# Appendix A. Shift of the glass-transition temperature per decade of scan rate

## A.1 Premises and conventions

Consider an undercooled chalcogenide liquid at fixed pressure, whose absolute temperature $T$ changes linearly with time $t$. The scan rate $q=|dT/dt|$ is positive by definition. The derivation rests on three premises.

**P1 (one relaxation time).** The structure of the liquid relaxes with a single characteristic time $\tau(T)$, which belongs to the metastable equilibrium state at temperature $T$. On the interval considered, $\tau$ is positive and twice continuously differentiable, and $d\tau/dT<0$.

**P2 (no change of phase).** The sample neither crystallises nor changes its composition during a scan, so that the same function $\tau(T)$ applies at every rate.

**P3 (fixed product).** The liquid falls out of equilibrium at the temperature $T_g(q)$ at which

$$q\,\tau(T_g)=C, \tag{A1}$$

where the constant $C$ is the same for all the scans compared.

The product $q\tau$ is the temperature interval swept during one relaxation time, so $C$ has the dimension of temperature. By P1 this interval is smaller than $C$ above $T_g$ and larger than $C$ below it. Sections A.2 to A.4 take P3 as given. Section A.5 derives it from a relaxation equation for one form of $\tau(T)$, and finds how the result changes when $C$ depends on temperature.

The natural logarithm is written $\ln$ and the decimal logarithm $\log_{10}$. The logarithm of a dimensional quantity means the logarithm of its ratio to a fixed unit, which drops out of every derivative. The molar gas constant is $R$, so activation energies are per mole.

One scan, of rate $q_r$, serves as the reference. It defines $T_r=T_g(q_r)$ and $\tau_r=\tau(T_r)$, and hence $C=q_r\tau_r$. Any other rate is specified by its distance from the reference in decades,

$$x=\log_{10}(q/q_r), \qquad dx=d\log_{10}q=\frac{d\ln q}{\ln 10}. \tag{A2}$$

## A.2 Three measures of the slope of the relaxation time

The first measure is the temperature interval $\theta$ over which the tangent to $\ln\tau$ changes by one:

$$\frac{1}{\theta(T)}=-\frac{d\ln\tau}{dT}. \tag{A3}$$

By P1, $\theta$ is positive and finite.

The second is the apparent activation energy, defined as $R$ times the local slope of $\ln\tau$ against $1/T$. Since $d(1/T)=-dT/T^2$,

$$E(T)=R\,\frac{d\ln\tau}{d(1/T)}=-RT^2\,\frac{d\ln\tau}{dT}=\frac{RT^2}{\theta(T)}. \tag{A4}$$

This definition does not require $E$ to be constant.

The third is the local fragility index. Hold $T$ fixed, regard $\log_{10}\tau(T')$ as a function of the reduced inverse temperature $T/T'$, and take the slope at $T'=T$. Because $d(T/T')=-T\,dT'/T'^2$, which equals $-dT'/T$ at that point,

$$m(T)=\left.\frac{d\log_{10}\tau(T')}{d(T/T')}\right|_{T'=T}=-T\,\frac{d\log_{10}\tau}{dT}. \tag{A5}$$

Inserting $\log_{10}\tau=\ln\tau/\ln 10$ in (A5) and comparing with (A3) and (A4) gives

$$m(T)=\frac{T}{\theta(T)\ln 10}, \qquad E(T)=\ln(10)\,m(T)\,RT. \tag{A6}$$

These relations follow from the definitions and make no use of P3. The values at the reference temperature are written $\theta_r$, $m_r$ and $E_r$. The index $m_r$ is a single number, whereas $m(T_g)$ moves with the scan rate.

## A.3 The local shift

Taking the logarithm of (A1) gives

$$\ln q+\ln\tau(T_g)=\ln C. \tag{A7}$$

By P1 the left side decreases strictly with $T_g$. Equation (A7) therefore has one solution, and no second one, for each rate at which $C/q$ lies within the range of $\tau$. The derivative of the left side with respect to $T_g$ is $-1/\theta$, which does not vanish. The implicit function theorem then makes $T_g$ a twice continuously differentiable function of $\ln q$.

Now differentiate (A7) with respect to $\ln q$. By P2 the function $\tau$ has no dependence on $q$ other than through its argument, and by P3 the right side is constant. The chain rule gives

$$1-\frac{1}{\theta(T_g)}\,\frac{dT_g}{d\ln q}=0, \qquad\text{so}\qquad \frac{dT_g}{d\ln q}=\theta(T_g). \tag{A8}$$

By (A2), the derivative per decade is $\ln 10$ times this, and by (A6), $\theta\ln 10=T/m$. The shift per decade of scan rate is therefore

$$\boxed{\;\frac{dT_g}{d\log_{10}q}=\frac{T_g}{m(T_g)}\;} \tag{A9}$$

For the second form, invert (A8) and change the variable from $T_g$ to $1/T_g$:

$$\frac{d\ln q}{d(1/T_g)}=-T_g^2\,\frac{d\ln q}{dT_g}=-\frac{T_g^2}{\theta(T_g)}.$$

By (A4) the last expression is $-E(T_g)/R$, and (A6) expresses $E$ through $m$:

$$\boxed{\;\frac{d\ln q}{d(1/T_g)}=-\frac{E(T_g)}{R}, \qquad E(T_g)=\ln(10)\,m(T_g)\,R\,T_g\;} \tag{A10}$$

Each step between (A9) and (A10) can be reversed, so the two statements are equivalent. They hold wherever P1 to P3 hold.

Since $m>0$, a faster scan raises the transition temperature, and the fractional rise per decade is $1/m$. Of two liquids with the same $T_g$, the one with the larger fragility index has the smaller shift. The constant $C$ appears in neither formula. Its role is to fix, through (A1), the temperature at which $m$ and $E$ are evaluated.

The converse also holds. For any differentiable curve $T_g(q)$, definition (A3) gives

$$\frac{d\ln[q\,\tau(T_g)]}{d\ln q}=1-\frac{1}{\theta(T_g)}\,\frac{dT_g}{d\ln q}. \tag{A11}$$

If (A9) is satisfied throughout an interval of rates, the right side vanishes there and $q\tau(T_g)$ is constant. Given P1 and P2, the fixed product is thus both necessary and sufficient for (A9) on an interval.

The change of the shift with rate follows from a second differentiation. By (A9), $d/dx=(T_g/m)\,d/dT_g$ along the curve, so

$$\frac{d^2T_g}{dx^2}=\frac{T_g}{m^2}\left(1-\frac{d\ln m}{d\ln T}\right)=\frac{T_g}{m^2}\left(2-\frac{d\ln E}{d\ln T}\right), \tag{A12}$$

with all quantities taken at $T_g$. The second equality uses $E\propto mT$ from (A6). If $E$ is constant or decreases on heating, the curvature is positive. The shift per decade then grows with the rate, and the tangent $T_r+xT_r/m_r$ lies below $T_g(x)$ for every $x\neq0$.

## A.4 Finite ranges of scan rate

Separating the variables in (A9) and integrating from the reference scan gives

$$x=\int_{T_r}^{T_g}\frac{m(T)}{T}\,dT=\log_{10}\frac{\tau_r}{\tau(T_g)}, \tag{A13}$$

where the second equality follows from (A5). Each decade gained in rate thus removes one decade from the relaxation time at the transition.

Two scans define a chord in the plane of $\ln q$ against $1/T_g$, and with it an activation energy

$$\bar E=-R\,\frac{\ln(q/q_r)}{1/T_g-1/T_r}. \tag{A14}$$

By (A10), $\bar E$ is the average of $E$ over the interval of inverse temperature between the two transitions.

To evaluate these expressions a form of $\tau(T)$ is needed. Take the Vogel–Fulcher–Tammann (VFT) law as a model,

$$\tau(T)=\tau_\infty\exp\!\left(\frac{B}{T-T_0}\right), \qquad T>T_0, \tag{A15}$$

with constants $\tau_\infty>0$, $B>0$ and $T_0\ge0$. It satisfies P1, and (A3) and (A6) give

$$\theta(T)=\frac{(T-T_0)^2}{B}, \qquad m(T)=\frac{BT}{(T-T_0)^2\ln 10}. \tag{A16}$$

Let $n=\log_{10}(\tau_r/\tau_\infty)$ be the number of decades between the reference relaxation time and the high-temperature limit. Equation (A15) at $T_r$ gives $B=n\,(T_r-T_0)\ln 10$. Substitution in (A16) gives $m_r=nT_r/(T_r-T_0)$, so that

$$T_0=T_r\left(1-\frac{n}{m_r}\right), \qquad B=\frac{n^2T_r\ln 10}{m_r}. \tag{A17}$$

The condition $T_0\ge0$ becomes $n\le m_r$.

By (A13), $\log_{10}[\tau(T_g)/\tau_\infty]=n-x$. By (A15) the same quantity equals $n(T_r-T_0)/(T_g-T_0)$. Equating the two gives $T_g-T_0=n(T_r-T_0)/(n-x)$, which requires $x<n$. Subtracting $T_r-T_0=nT_r/m_r$ from both sides leaves

$$T_g(x)=T_r+\frac{T_r}{m_r}\,\frac{x}{1-x/n}. \tag{A18}$$

Differentiating (A18), and separately inserting $T_g-T_0$ in (A16), gives

$$\frac{dT_g}{dx}=\frac{T_r}{m_r\,(1-x/n)^2}, \qquad m(T_g)=m_r\,\frac{T_g}{T_r}\left(1-\frac{x}{n}\right)^2. \tag{A19}$$

The first expression equals $T_g$ divided by the second, as (A9) requires.

For the activation energy, (A6) and (A19) give $E(T_g)/E_r=[(T_g/T_r)(1-x/n)]^2$. Equation (A18) reduces the square bracket to $1-x/n+x/m_r$, and so

$$E(T_g)=E_r\left[1-x\left(\frac{1}{n}-\frac{1}{m_r}\right)\right]^2. \tag{A20}$$

The averages over the range follow in the same way. From (A18), $(T_g-T_r)/x=T_r/[m_r(1-x/n)]$. Writing (A14) as $\bar E=\ln(10)\,R\,T_rT_g\,x/(T_g-T_r)$ then gives $\bar E=E_r(T_g/T_r)(1-x/n)$. Comparison with (A19) and (A20) shows that

$$\frac{T_g-T_r}{x}=\sqrt{\frac{T_r}{m_r}\,\frac{T_g}{m(T_g)}}, \qquad \bar E=\sqrt{E_r\,E(T_g)}. \tag{A21}$$

For a VFT liquid, the mean shift per decade and the chord energy are each the geometric mean of the local values at the two ends.

The Arrhenius law is the case $T_0=0$, that is $n=m_r$. Equation (A20) then gives $E=E_r$ at every rate, so $\ln q$ is linear in $1/T_g$, and (A18) becomes

$$T_g(x)=\frac{T_r}{1-x/m_r}. \tag{A22}$$

## A.5 The fixed product from a relaxation equation

In this section P3 is replaced by a kinetic premise.

**P4 (first-order relaxation).** The structure is described by a fictive temperature $T_f$, the temperature at which the equilibrium liquid has the momentary structure of the sample. It obeys

$$\frac{dT_f}{dt}=-\frac{T_f-T}{\tau(T)}, \tag{A23}$$

with $\tau$ independent of $T_f$.

Let the sample be cooled at rate $q$ from equilibrium at a starting temperature $T_s$ to an end temperature $T_e$. With $dT/dt=-q$, equation (A23) becomes $dT_f/dT=(T_f-T)/(q\tau)$. Define

$$u(T)=\int_{T_e}^{T}\frac{dT'}{q\,\tau(T')}, \tag{A24}$$

the number of relaxation times that elapse between $T$ and the end of the scan. Since $du/dT=1/(q\tau)$, the factor $e^{-u}$ is an integrating factor:

$$\frac{d}{dT}\left[(T_f-T)\,e^{-u}\right]=\left[\frac{T_f-T}{q\tau}-1-\frac{T_f-T}{q\tau}\right]e^{-u}=-e^{-u}.$$

Integrate from $T_e$ to $T_s$, using $u(T_e)=0$ and $T_f=T$ at $T_s$. The fictive temperature left at the end of the scan is

$$T_f^{*}=T_e+\int_{T_e}^{T_s}e^{-u(T)}\,dT. \tag{A25}$$

Under P4 the glass-transition temperature on cooling is defined as the limit of $T_f^{*}$ for a scan that starts fully relaxed and ends fully frozen.

### Constant $\theta$

Suppose that $\ln\tau$ is linear in temperature, $\tau=\tau_r\exp[-(T-T_r)/\theta]$, and continue this law mathematically to all $T$. The variable $w=\theta/(q\tau)$ obeys $dw/dT=1/(q\tau)$. Hence $u=w-w_e$, where the subscripts $e$ and $s$ mark the end and the start of the scan. Solving the definition of $w$ for the temperature gives $T(w)=T_r+\theta\ln(q\tau_r w/\theta)$. Integration of (A25) by parts cancels the term $T_e$ and leaves

$$T_f^{*}=T_s\,e^{-(w_s-w_e)}+\int_{w_e}^{w_s}T(w)\,e^{-(w-w_e)}\,dw.$$

A relaxed start and a frozen end correspond to $w_s\to\infty$ and $w_e\to0$. The first term vanishes in this limit, because $T_s$ grows as the logarithm of $w_s$. For the second, use $\int_0^\infty e^{-w}\,dw=1$ and $\int_0^\infty e^{-w}\ln w\,dw=-\gamma$, where $\gamma$ is Euler's constant. The result is

$$T_g=T_r+\theta\left[\ln\frac{q\tau_r}{\theta}-\gamma\right], \qquad\text{that is,}\qquad q\,\tau(T_g)=e^{\gamma}\theta. \tag{A26}$$

For constant $\theta$, P3 is thus a consequence of P4, with $C=e^{\gamma}\theta$ and $e^{\gamma}$ = 1.781.

A symmetry extends this conclusion to heating. Let a cooling scan be followed by reheating, and multiply both rates by a factor $\lambda$. Raise $T$, $T_f$ and the starting and turning temperatures by $\theta\ln\lambda$. This divides $\tau$ by $\lambda$ and leaves both $q\tau$ and $T_f-T$ unchanged, so the shifted functions again satisfy (A23). The curve of $dT_f/dT$ against $T$ is therefore translated rigidly by $\theta\ln\lambda$. Any point defined by the shape of the heating curve keeps its value of $q\tau$. P3 then holds for that point, with its own constant $C$, provided that the ratio of cooling to heating rate is fixed.

### Temperature-dependent $\theta$

Let the constant in (A1) be replaced by a positive, differentiable function $C(T_g)$. Differentiating (A7) with respect to $T_g$ now gives $d\ln q/dT_g=1/\theta+d\ln C/dT$. If (A26) is adopted as a local criterion, $C(T)=e^{\gamma}\theta(T)$, the last term is $\theta'/\theta$ with $\theta'=d\theta/dT$. For $1+\theta'>0$ it follows that

$$q\,\tau(T_g)=e^{\gamma}\theta(T_g) \quad\Longrightarrow\quad \frac{dT_g}{d\log_{10}q}=\frac{T_g}{m(T_g)}\,\frac{1}{1+\theta'(T_g)}. \tag{A27}$$

For the VFT law, (A15) and (A16) give

$$\theta'=\frac{2(T-T_0)}{B}=\frac{2}{\ln(\tau/\tau_\infty)}. \tag{A28}$$

This is positive, so at a given $T_g$ the local criterion yields a smaller shift per decade than the fixed product.

The VFT law can also be inserted directly in (A24), without either criterion. Let $T_e\to T_0$ and $T_s\to\infty$, and substitute $T'-T_0=(T-T_0)/s$. The integral becomes the exponential integral $\mathcal{E}_2(z)=\int_1^\infty s^{-2}e^{-zs}\,ds$, and (A25) reads

$$T_f^{*}=T_0+\int_{T_0}^{\infty}\exp\!\left[-\frac{T-T_0}{q\,\tau_\infty}\,\mathcal{E}_2\!\left(\frac{B}{T-T_0}\right)\right]dT. \tag{A29}$$

## A.6 Numerical illustration

Consider scans of a phase-change glass such as Ge₂Sb₂Te₅ at rates from $q_r$ = 10 K/min to 40000 K/s, a range of 5.38 decades. The glass is represented by a model VFT liquid with the assumed parameters $T_r$ = 380 K, $m_r$ = 90 and $n$ = 15. The scans are cooling scans, and P2 is assumed to hold at every rate. All the results below belong to this model and are not properties of the material.

Equation (A17) gives $T_0$ = 316.7 K and $B$ = 2187 K, and (A6) gives $\theta_r$ = 1.83 K. The constant of P3 is chosen to match (A26) at the reference scan, so that $C=e^{\gamma}\theta_r$ = 3.27 K. This sets $\tau_r$ = 19.6 s and $\tau_\infty$ = 2.0 × 10⁻¹⁴ s. At the fastest scan, the relaxation time at the transition is $C/q$ = 8.16 × 10⁻⁵ s.

The table lists $T_g$ from (A18), $m$ from (A19), the shift per decade from (A9) and $E$ from (A10).

| Scan rate | $x$ | $T_g$ (K) | $m(T_g)$ | $T_g/m$ (K per decade) | $E$ (kJ/mol) |
|---|---|---|---|---|---|
| 10 K/min | 0 | 380.0 | 90.0 | 4.22 | 655 |
| 10 K/s | 1.78 | 388.5 | 71.5 | 5.43 | 532 |
| 1000 K/s | 3.78 | 401.3 | 53.2 | 7.54 | 409 |
| 40000 K/s | 5.38 | 415.4 | 40.5 | 10.27 | 322 |

Across the range the local fragility index falls to less than half its reference value, and the shift per decade more than doubles. The transition rises by 35.4 K in all, a mean of 6.58 K per decade. The chord between the slowest and the fastest scan gives $\bar E$ = 459 kJ/mol. Both averages are the geometric means of the first and last entries in their columns, in accordance with (A21).

Extending the tangent at the reference scan over the whole range gives a rise of 22.7 K. An Arrhenius liquid with the same $T_r$ and $m_r$ gives 24.2 K by (A22). The tangent yields the smallest of the three rises, as the positive curvature in (A12) requires.

The same model shows the effect of replacing P3 by P4. By (A28), $\theta'$ runs from 0.058 to 0.090 over the temperatures in the table. Solving the local criterion in (A27) at the fastest rate gives a rise of 31.9 K. Numerical integration of (A29) gives $T_f^{*}$ = 380.2 K at the slowest rate and 412.5 K at the fastest, a rise of 32.3 K. The rise of 35.4 K that follows from the fixed product, and hence from integrating $dT_g/d\log_{10}q=T_g/m$, exceeds this kinetic value by 9.7 %.

Both VFT curves of $T_g$ against the logarithm of the cooling rate bend upward and end well above the tangent at the reference scan, while the Arrhenius curve stays close to it. All are drawn for $T_r$ = 380 K and $m_r$ = 90, with $n$ = 15 for the VFT liquid. The two points are the kinetic values from (A29) at the slowest and the fastest scan; the local criterion passes close to both, whereas the fixed product lies 3.0 K above the second.

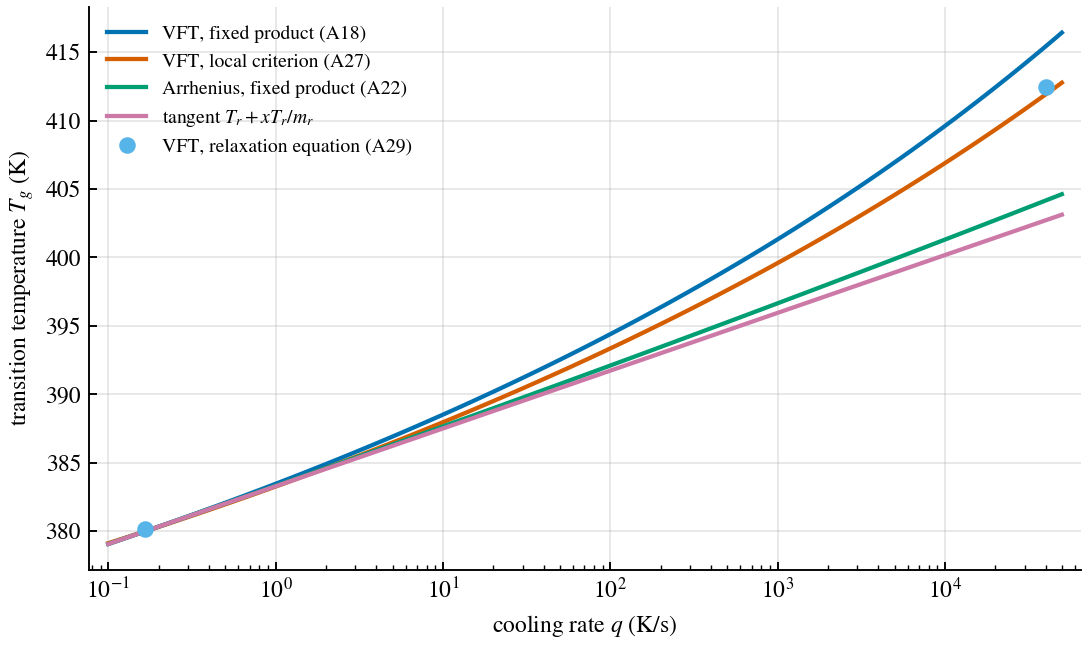

